Time reversal for angular momentum j: seven problems

Premises and conventions

Time reversal T is taken to preserve transition probabilities. By Wigner's theorem it is then represented either by a unitary operator, which is linear, or by an antiunitary operator, for which

T(a|φ⟩ + b|χ⟩) = a* T|φ⟩ + b* T|χ⟩,  ⟨Tφ|Tχ⟩ = ⟨χ|φ⟩.  (1)

The star denotes complex conjugation. Angular momentum obeys [Jx, Jy] = iħJz and its cyclic permutations. A multiplet is spanned by 2j + 1 orthonormal states with Jz|j,m⟩ = mħ|j,m⟩. With J± = Jx ± iJy, the Condon–Shortley phase convention is

J±|j,m⟩ = ħ √[j(j+1) − m(m±1)] |j,m±1⟩.  (2)

Problem 1. Unitary or antiunitary?

Time reversal is required to keep positions and reverse momenta: TxT⁻¹ = x and TpT⁻¹ = −p. Use [x, p] = iħ to decide which kind of operator T is.

Solution. Transform the left side of the commutation relation:

T[x, p]T⁻¹ = [x, −p] = −iħ.

Stop and predict: what must T do to the number i on the right side?

Consistency demands T(iħ)T⁻¹ = −iħ. A linear operator commutes with every number and would give +iħ, a contradiction. An antiunitary operator conjugates numbers and gives −iħ. Hence T is antiunitary.

It follows also that the orbital angular momentum r × p changes sign. We require the same of every angular momentum, spin included:

TJT⁻¹ = −J.  (3)

Problem 2. Constructing the operator

Assume that T maps a multiplet onto itself. Find all antiunitary operators on the multiplet that satisfy (3).

Solution. Let K conjugate the expansion coefficients of a state in the basis |j,m⟩. It is antiunitary, leaves each basis state unchanged and obeys K² = 1. The product U = TK of two antiunitary operators is unitary, so we can write T = UK.

By (2), the matrices of Jx and Jz are real and that of Jy is purely imaginary. Therefore

KJxK = Jx,  KJyK = −Jy,  KJzK = Jz.

Stop and predict: K has reversed one component. Which rotation reverses the other two?

U must reverse Jx and Jz and keep Jy, which a half turn about the y axis does. To verify this, define R(θ) = exp(−iθJy/ħ). The commutation relations give

d(RJzR⁻¹)/dθ = RJxR⁻¹,  d(RJxR⁻¹)/dθ = −RJzR⁻¹.

With R(0) = 1 the solutions are

RJzR⁻¹ = Jz cos θ + Jx sin θ,
RJxR⁻¹ = Jx cos θ − Jz sin θ.

At θ = π both components change sign, while Jy commutes with R. So R(π) is one choice of U.

For any other choice, R(π)⁻¹U commutes with all three components of J. The multiplet is irreducible, so by Schur's lemma this product is a number η times the identity, and unitarity requires |η| = 1. Thus

T = η exp(−iπJy/ħ) K.  (4)

Problem 3. The action on basis states

Find T|j,m⟩, including its sign.

Solution. From (3), Jz T|j,m⟩ = −T Jz|j,m⟩ = −mħ T|j,m⟩. The multiplet has one state with this eigenvalue, so

T|j,m⟩ = c(m)|j,−m⟩,  with |c(m)| = 1.

Stop and predict: can c(m) be the same for all m?

Transform the lowering operator, conjugating its factor i:

T(Jx − iJy)T⁻¹ = −Jx − iJy, that is, TJ₋ = −J₊T.

Apply both sides to |j,m⟩ with m > −j. By (2), each side contains the same nonzero factor ħ√[j(j+1) − m(m−1)] and the same state |j,−m+1⟩. Cancelling them leaves c(m−1) = −c(m). The sign alternates, and c(m) = (−1)^(j−m) c(j).

To find c(j), realise the multiplet as the symmetric states of 2j spins 1/2. Then |j,j⟩ has all spins up and |j,−j⟩ has all spins down. Both carry a plus sign, because J₋ has no negative matrix elements. For one spin, with the Pauli matrix σy,

exp(−iπσy/2) = −iσy,

which takes up to down with coefficient +1. Hence R(π)|j,j⟩ = |j,−j⟩, and (4) gives c(j) = η. The result is

T|j,m⟩ = η (−1)^(j−m) |j,−m⟩.  (5)

The exponent j − m is an integer for integer and half-integer j alike.

Problem 4. Reversing twice

(a) Calculate T². (b) Postulate that a double reversal changes no expectation value, so that every observable A commutes with T². What follows for superpositions of integer and half-integer j?

Solution. (a) Apply T to (5).

Stop and predict: will the result contain η² or |η|²?

The second T conjugates the factor produced by the first:

T²|j,m⟩ = η* (−1)^(j−m) T|j,−m⟩ = η*η (−1)^(j−m) (−1)^(j+m) |j,m⟩.

Since η*η = 1 and T² is linear, on the whole multiplet

T² = (−1)^(2j).  (6)

So T² = +1 for integer j and T² = −1 for half-integer j, whatever the phase η.

(b) Let |φ⟩ have integer j and |χ⟩ half-integer j. Then ⟨φ|T²A|χ⟩ = ⟨φ|A|χ⟩, whereas ⟨φ|AT²|χ⟩ = −⟨φ|A|χ⟩. The postulate makes these equal, so ⟨φ|A|χ⟩ = 0. The relative phase in a superposition of |φ⟩ and |χ⟩ therefore drops out of every expectation value. This is a superselection rule.

Problem 5. Kramers pairs

Let T² = −1, and let the Hamiltonian H on the multiplet commute with T. (a) Show that every level has even degeneracy. (b) Take a Hermitian operator with TAT⁻¹ = εA, where ε = +1 (even) or ε = −1 (odd). Find its matrix in the pair formed by a normalised eigenstate |ψ⟩ and |ψ′⟩ = T|ψ⟩. (c) Does statement (a) extend to integer j?

Solution. (a) The energy is real, so |ψ′⟩ has the same energy as |ψ⟩.

Stop and predict: could |ψ′⟩ be |ψ⟩ itself, up to a phase?

Put φ = Tψ and χ = ψ in (1):

⟨ψ|Tψ⟩ = ⟨T²ψ|Tψ⟩ = −⟨ψ|Tψ⟩.

The overlap vanishes, so the two states are orthogonal. T maps their span onto itself, and by (1) it does the same with the rest of the eigenspace, orthogonal to that span. We can therefore remove pairs until nothing remains. The degeneracy is even, which is Kramers' theorem.

(b) Using (1), TA = εAT and T² = −1,

⟨ψ′|A|ψ′⟩ = ε⟨Tψ|TAψ⟩ = ε⟨ψ|A|ψ⟩,
⟨ψ|A|ψ′⟩ = ⟨TAψ′|Tψ⟩ = −ε⟨ψ|A|ψ′⟩.

An even operator has equal diagonal elements and vanishing off-diagonal elements, so it shifts the pair as a whole. An odd operator has a traceless matrix, with eigenvalues ±λ, where

λ = √(⟨ψ|A|ψ⟩² + |⟨ψ|A|ψ′⟩|²).  (7)

(c) It does not. For j = 1 the operator (Jx² − Jy²)/ħ² = (J₊² + J₋²)/(2ħ²) commutes with T. It connects m = 1 and m = −1 with matrix element 1 and annihilates m = 0. Its eigenvalues are −1, 0 and 1, none of them degenerate.

Problem 6. Er³⁺ in an oxide

An Er³⁺ ion sits in an oxide host, a Y₂SiO₅ crystal or a gate oxide film. Treat its j = 15/2 multiplet as isolated from other states, and represent the host by a static electrostatic potential V of arbitrary symmetry. There is no magnetic field. Find the partner of a general state and the largest possible number of distinct levels.

Solution. Abbreviate |15/2,m⟩ to |m⟩ and choose η = 1. Equation (5) gives, for example,

T|15/2⟩ = |−15/2⟩,  T|13/2⟩ = −|−13/2⟩,  T|−15/2⟩ = −|15/2⟩.

The first and third relations display T² = (−1)^15 = −1. The partner of |ψ⟩ = Σ u(m)|m⟩ is

|ψ′⟩ = Σ (−1)^(15/2−m) u(m)* |−m⟩.  (8)

Stop and predict: the multiplet has 16 states. Can a site with no spatial symmetry split it into 16 levels?

V is a real function of the electron positions, so it commutes with T. The projector P onto the multiplet also commutes with T, because T maps the multiplet onto itself. The crystal-field Hamiltonian PVP thus meets the conditions of Problem 5. Every level has even degeneracy, and there are at most 8 distinct levels. A static strain or electric field that changes V leaves this argument intact.

Problem 7. A model spectrum and its splitting

Write X = Jx/ħ, Y = Jy/ħ and Z = Jz/ħ. For the Er³⁺ multiplet take the model crystal field

H = b₁Z² + b₂(X² − Y²) + b₃[Z³(X + Y) + (X + Y)Z³],

with the assumed parameters b₁ = 0.4 meV, b₂ = 0.3 meV and b₃ = 0.005 meV. The numbers that follow belong to this model, not to a particular host. (a) Find the levels. (b) Add a field B = 0.1 T along y through the Zeeman term g μB B Y, where μB is the Bohr magneton and g = 1.2 is assumed. Find the splitting of the lowest level.

Solution. (a) H is Hermitian. Each term has a real coefficient and an even number of factors of J, so H commutes with T by (3). Build the 16 × 16 matrix from (2) and diagonalise it. The eigenvalues coincide in pairs and form 8 distinct doublets. Measured from the lowest doublet, the other seven lie at

doublet 2: 7.96 meV
doublet 3: 14.93 meV
doublet 4: 21.34 meV
doublet 5: 26.69 meV
doublet 6: 30.81 meV
doublet 7: 35.59 meV
doublet 8: 47.11 meV

(b) Stop and predict: the crystal field has left every pair degenerate. Can a weak magnetic field split one?

T acts on the ion while the applied field is held fixed. The Zeeman term contains one factor of J and is therefore odd, so the total Hamiltonian no longer commutes with T. Take a state |ψ⟩ of the lowest doublet, form its partner by (8), and evaluate (7) with A = Y. This gives λ = 7.46. First-order degenerate perturbation theory shifts the two states by ±g μB B λ, so their separation is

Δ = 2λ g μB B = 0.104 meV.

Diagonalising the full matrix with the Zeeman term included gives 0.104 meV. The splitting closes as B goes to zero, where T² = −1 enforces the twofold degeneracy of this j = 15/2 level.

The plot below follows the four lowest eigenvalues of the full matrix as B grows, with b₁, b₂, b₃ and g held at the values above. At B = 0 they form two Kramers doublets, 7.96 meV apart. The field splits both, and the two states of the lowest doublet move apart almost linearly, in keeping with the first-order shifts ±g μB B λ.

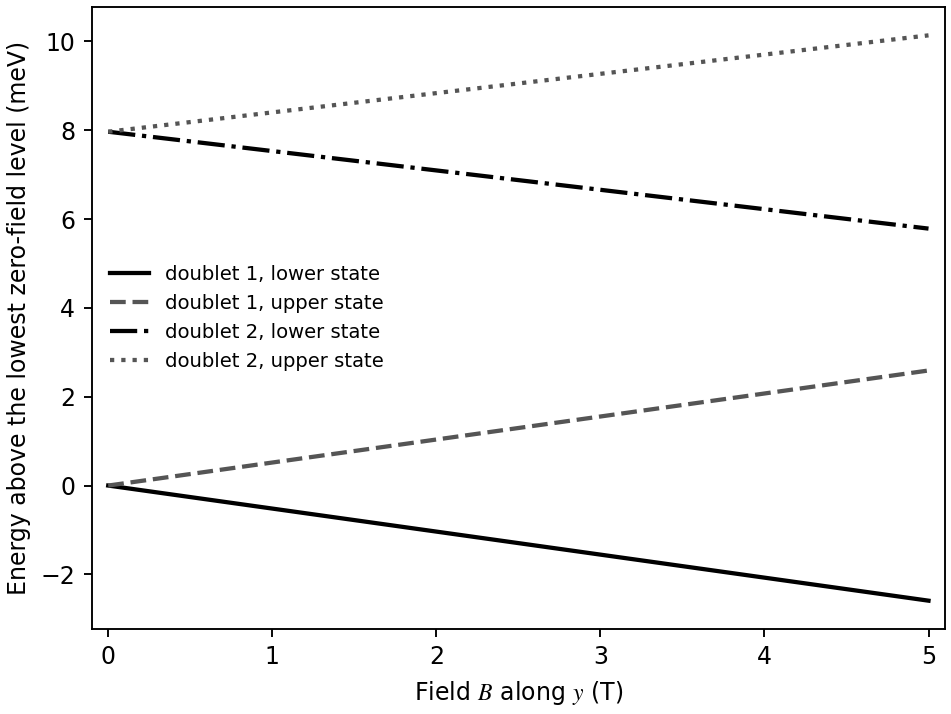

